Two-dimensional isotropic oscillator and vibrational angular momentum

Problem

A linear molecule stands upright on top of one atom of a square surface lattice. Its frustrated translation is the vibration in which it moves parallel to the surface about this site.

(a) Find the energy levels, their degeneracies and the allowed values of the vibrational angular momentum.
(b) Find the matrix elements of the displacement and the selection rules.
(c) Find the mean square displacement in a stationary state and in thermal equilibrium.
(d) Evaluate the results for a model of on-top CO on Cu(100).

Premises and conventions

P1. The substrate is rigid. The vibration is described by one pair of normal coordinates x and y, uncoupled from all other modes. They are the components of the lateral displacement in a right-handed frame whose z axis is the surface normal through the site. The kinetic energy is (px² + py²)/(2M), where M is the effective mass.

P2. The potential energy has a minimum with positive curvature at x = y = 0, which is the zero of energy. It is unchanged by a quarter turn about z. It is taken to second order in x and y over the whole plane (harmonic approximation).

P3. The coordinates and momenta obey [x, px] = [y, py] = iħ, and all other pairs commute.

P4. In thermal averages the states are populated according to the Boltzmann distribution at temperature T.

A dagger denotes the adjoint. Within one formula, upper signs go together and lower signs go together.

Solution (a)

Step 1. The fourfold axis makes the oscillator isotropic.

At a minimum the linear terms vanish, so P2 gives

V(x, y) = ½(kxx x² + 2kxy xy + kyy y²).

A quarter turn sends (x, y) to (−y, x) and changes V by

V(−y, x) − V(x, y) = ½(kyy − kxx)(x² − y²) − 2kxy xy.

This must vanish for every x and y. Hence kxy = 0 and kxx = kyy = k, so that V = ½k(x² + y²), which is invariant under rotation through any angle about z.

Define the angular frequency ω = √(k/M), the length x₀ = √(ħ/(Mω)) and the dimensionless variables

qx = x/x₀, qy = y/x₀, Px = x₀px/ħ, Py = x₀py/ħ.

By P3, [qx, Px] = [qy, Py] = i. With q² = qx² + qy², the Hamiltonian H and the vibrational angular momentum ħL = x py − y px become

H = ½ħω(Px² + Py² + q²),  L = qx Py − qy Px.  (1)

Positive L means counterclockwise circulation as seen from positive z.

Step 2. Circular quanta diagonalise H and L together.

Introduce ax = (qx + iPx)/√2 and ay = (qy + iPy)/√2. Then [ax, ax†] = [ay, ay†] = 1, and the x operators commute with the y operators. The inverse relations are

qx = (ax + ax†)/√2,  Px = −i(ax − ax†)/√2,  (2)

and likewise for y. Since ax†ax = ½(qx² + Px² − 1), the Hamiltonian is

H = ħω(ax†ax + ay†ay + 1).

When (2) is inserted in L, the terms in ax ay and in ax†ay† cancel between the two products, leaving

L = i(ay†ax − ax†ay).

This operator transfers quanta between x and y. To bring it to diagonal form, define

a± = (ax ∓ i ay)/√2,  a±† = (ax† ± i ay†)/√2.  (3)

Their commutators are [a±, a±†] = ½(1 + 1) = 1, [a₊, a₋†] = ½(1 − 1) = 0 and [a₊, a₋] = 0. They therefore describe two independent oscillators. Multiplying out the number operators N± = a±†a± gives

N± = ½(ax†ax + ay†ay) ± ½i(ay†ax − ax†ay).

The sum and the difference of these two equations yield

H = ħω(N₊ + N₋ + 1),  L = N₊ − N₋.  (4)

Because N₊ and N₋ commute, H and L commute, and the vibrational angular momentum is conserved. Each + quantum carries energy ħω and angular momentum +ħ; each − quantum carries ħω and −ħ.

Step 3. The numbers of quanta are non-negative integers.

Let χ be a normalised eigenstate of N₊ with eigenvalue n. The squared norm of a₊χ is ⟨χ|N₊|χ⟩ = n, so n ≥ 0. The squared norm of a₊†χ is n + 1. From [N₊, a₊] = −a₊ and [N₊, a₊†] = a₊†, the operator a₊ lowers the eigenvalue by one and a₊† raises it by one.

If n were not an integer, repeated lowering would never give the zero vector and would reach a negative eigenvalue, contradicting n ≥ 0. Thus the eigenvalues of N₊ are n₊ = 0, 1, 2, …, and the same argument applies to the eigenvalues n₋ of N₋.

The state with n₊ = n₋ = 0 is annihilated by a₊ and a₋, and hence by ax and ay. With Px = −i∂/∂qx and Py = −i∂/∂qy, these conditions read (qx + ∂/∂qx)ψ₀ = 0 and (qy + ∂/∂qy)ψ₀ = 0. Their solution, normalised in the (qx, qy) plane and chosen positive, is

ψ₀ = exp(−q²/2)/√π.

The excited states are defined by

χ(n₊, n₋) = (a₊†)^n₊ (a₋†)^n₋ ψ₀ / √(n₊! n₋!).  (5)

The norms found above show that they are normalised. They are orthogonal because they belong to different eigenvalue pairs of the Hermitian operators N₊ and N₋. Equation (5) also fixes the phase convention: a±† raises n± with the positive factor √(n± + 1), and a± lowers it with the positive factor √n±.

Step 4. Levels and degeneracy.

Put v = n₊ + n₋ and l = n₊ − n₋, so that

n± = (v ± l)/2,  (6)

and write the state (5) as |v, l⟩. By (4), it has angular momentum ħl and energy

E = ħω(v + 1),  v = 0, 1, 2, …  (7)

At fixed v, the number n₋ runs from 0 to v, and l = v − 2n₋. Therefore

l = v, v − 2, …, −v,  degeneracy v + 1.  (8)

No state has been missed. The products of one-dimensional oscillator states with nx and ny quanta form a complete set, and v + 1 of them have nx + ny = v. The v + 1 orthonormal states |v, l⟩ have the same energy as these products and so span the same space.

Solution (b)

Step 5. Matrix elements of q± = qx ± i qy.

From (2),

q± = (ax† ± i ay†)/√2 + (ax ± i ay)/√2.

By (3), the first term is a±† and the second is a∓:

q₊ = a₊† + a₋,  q₋ = a₋† + a₊.  (9)

Thus q₊ raises l by one in either of two ways: it creates a + quantum, which raises v, or it removes a − quantum, which lowers v. Similarly q₋ lowers l by one. The factors are √(n± + 1) for creation and √n∓ for removal. Substituting (6) gives

⟨v + 1, l ± 1| q± |v, l⟩ = √((v ± l + 2)/2),  (10)

⟨v − 1, l ± 1| q± |v, l⟩ = √((v ∓ l)/2).  (11)

All other elements vanish by orthogonality. The right side of (11) is zero for l = ±v, which is the case in which the final state would lie outside the range (8).

Step 6. Check with wave functions.

Treat q₊ and q₋ as independent variables, with q² = q₊q₋. Then (3) becomes a±† = q±/2 − ∂/∂q∓, and for any polynomial f,

a±†(fψ₀) = (q± f − ∂f/∂q∓)ψ₀.

Applying this rule in (5) gives

|1, ±1⟩ = q±ψ₀,  |2, ±2⟩ = q±²ψ₀/√2,  |2, 0⟩ = (q² − 1)ψ₀.

With u = q², integration over the polar angle turns ψ₀² dqx dqy into exp(−u) du, where u runs from 0 to ∞. Hence

⟨2, 2| q₊ |1, 1⟩ = (1/√2) ∫ u² exp(−u) du = √2,

⟨2, 0| q₋ |1, 1⟩ = ∫ (u − 1)u exp(−u) du = 2 − 1 = 1.

Both agree with (10) in size and sign.

Step 7. Selection rules and line strengths.

Let a uniform oscillating force with components Fx and Fy act on the mode, as an in-plane electric field does when the dipole moment is linear in x and y. With F± = Fx ± iFy, the perturbation is

W = −(Fx x + Fy y) = −½x₀(F₋q₊ + F₊q₋).

In first-order perturbation theory, (10) and (11) then give the selection rules

Δv = ±1,  Δl = +1 or −1.

By (7), every allowed absorption lies at the energy ħω. Define the dimensionless strength of a line from state A to state B by

S = |⟨B|qx|A⟩|² + |⟨B|qy|A⟩|² = ½|⟨B|q₊|A⟩|² + ½|⟨B|q₋|A⟩|².

Summing over the final states above and below |v, l⟩ gives

S(up) = ¼(v + l + 2) + ¼(v − l + 2) = (v + 2)/2,

S(down) = ¼(v − l) + ¼(v + l) = v/2.  (12)

Both sums are independent of l. For the Hamiltonian of P1 and P2, the Thomas–Reiche–Kuhn sum rule requires the squared elements of x, weighted by the energy change, to add up to ħ²/(2M), and likewise those of y. Equation (12) gives ħωx₀²[S(up) − S(down)] = ħ²/M, which is the required total.

Solution (c)

Step 8. Mean square displacement in a stationary state.

Multiply the two operators (9) and use a₊a₊† = N₊ + 1:

q² = q₋q₊ = N₊ + N₋ + 1 + a₊†a₋† + a₊a₋.

The last two terms change v by two and have no diagonal elements. With r² = x² + y², it follows that

⟨v, l| q² |v, l⟩ = v + 1,  ⟨r²⟩ = x₀²(v + 1).  (13)

The mean potential energy is ½ħω(v + 1) = E/2, as the virial theorem requires for a quadratic potential.

Step 9. Thermal average.

Put b = ħω/(kB T), where kB is the Boltzmann constant, and s = exp(−b). With energies counted from the ground level, P4, (7) and (8) give the partition function

Z = Σ (v + 1)s^v = 1/(1 − s)²,

where the sum over v ≥ 0 is the derivative of the geometric series, convergent because s < 1. The population of the whole level v is

w(v) = (v + 1)s^v (1 − s)².  (14)

The mean quantum number is s d(ln Z)/ds = 2s/(1 − s). Averaging (13) therefore yields

⟨r²⟩(T) = x₀²(1 + s)/(1 − s) = x₀² coth(b/2).  (15)

As T → 0 this tends to the zero-point value x₀². For b → 0 it approaches 2x₀²/b = 2kB T/k, the equipartition value.

Equations (7), (8), (10), (11) and (13) hold under P1 to P3, with the signs of the matrix elements fixed by (5). Equations (14) and (15) require P4 as well.

Solution (d)

Model the (100) face of face-centred cubic copper as a rigid square lattice, with CO upright on a top site, so that the fourfold axis of P2 is present. Assume that the molecule translates as a whole, so that M is its given mass of 28 amu. Take an assumed vibrational quantum ħω = 4 meV and a given temperature T = 100 K. The following results are those of this model.

The wavenumber of the mode is 32.3 cm⁻¹, and

ω = 6.08 × 10¹² s⁻¹,
k = Mω² = 1.72 N/m,
x₀ = √(ħ/(Mω)) = 19.3 pm,
b = 0.464,  s = 0.629.

Equations (7), (8), (13) and (14) give the four lowest levels:

v = 0: l = 0; E = 4.0 meV; √⟨r²⟩ = 19.3 pm; w = 0.138
v = 1: l = ±1; E = 8.0 meV; √⟨r²⟩ = 27.3 pm; w = 0.173
v = 2: l = 0, ±2; E = 12.0 meV; √⟨r²⟩ = 33.5 pm; w = 0.163
v = 3: l = ±1, ±3; E = 16.0 meV; √⟨r²⟩ = 38.6 pm; w = 0.137

By (14), the ratio w(v + 1)/w(v) = s(v + 2)/(v + 1) decreases with v. It is 1.26 for v = 0 and 0.943 for v = 1, so it falls below one at the second step. The most populated level is therefore v = 1, whose two states carry angular momentum ±ħ.

For absorption from |1, 1⟩, equation (10) gives

⟨2, 2| x + iy |1, 1⟩ = √2 x₀ = 27.3 pm,
⟨2, 0| x − iy |1, 1⟩ = x₀ = 19.3 pm.

The two lines coincide at 32.3 cm⁻¹ and have strengths in the ratio 2 : 1.

Finally, (15) gives the thermal mean ⟨q²⟩ = coth(b/2) = 4.39. The root-mean-square lateral displacement of the model molecule at 100 K is thus 40.5 pm, which is 2.09 times its zero-point value of 19.3 pm.

The temperature T is varied in the plot of the root-mean-square displacement from (15), with M = 28 amu and ħω = 4 meV held fixed. The displacement stays near the zero-point value x₀ at low temperature and approaches the equipartition value √(2kB T/k) from above at high temperature. The two limiting forms cross at T = ħω/(2kB) = 23.2 K, which marks the change from mainly zero-point motion to mainly thermal motion.

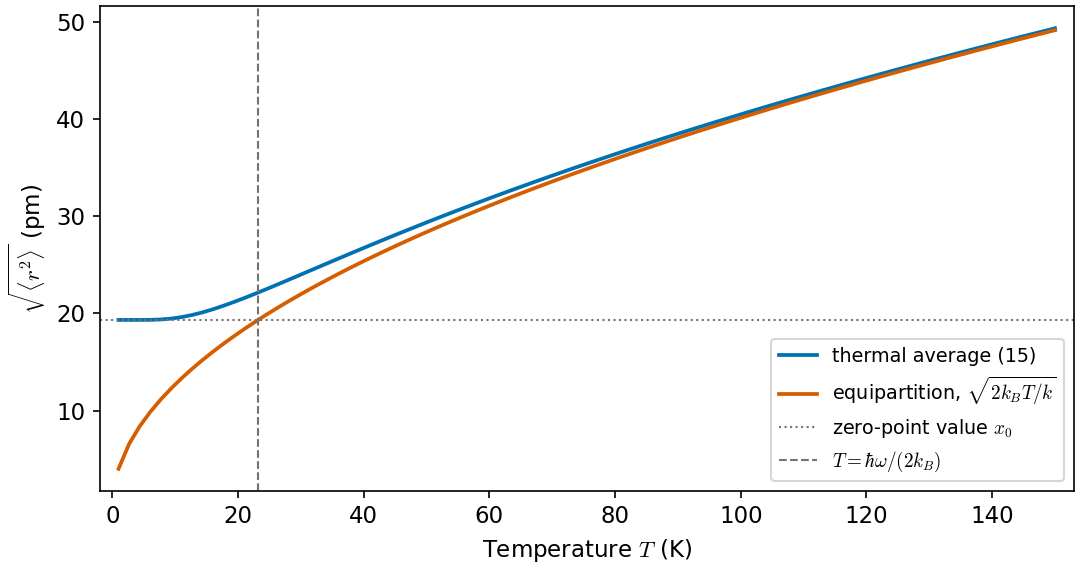

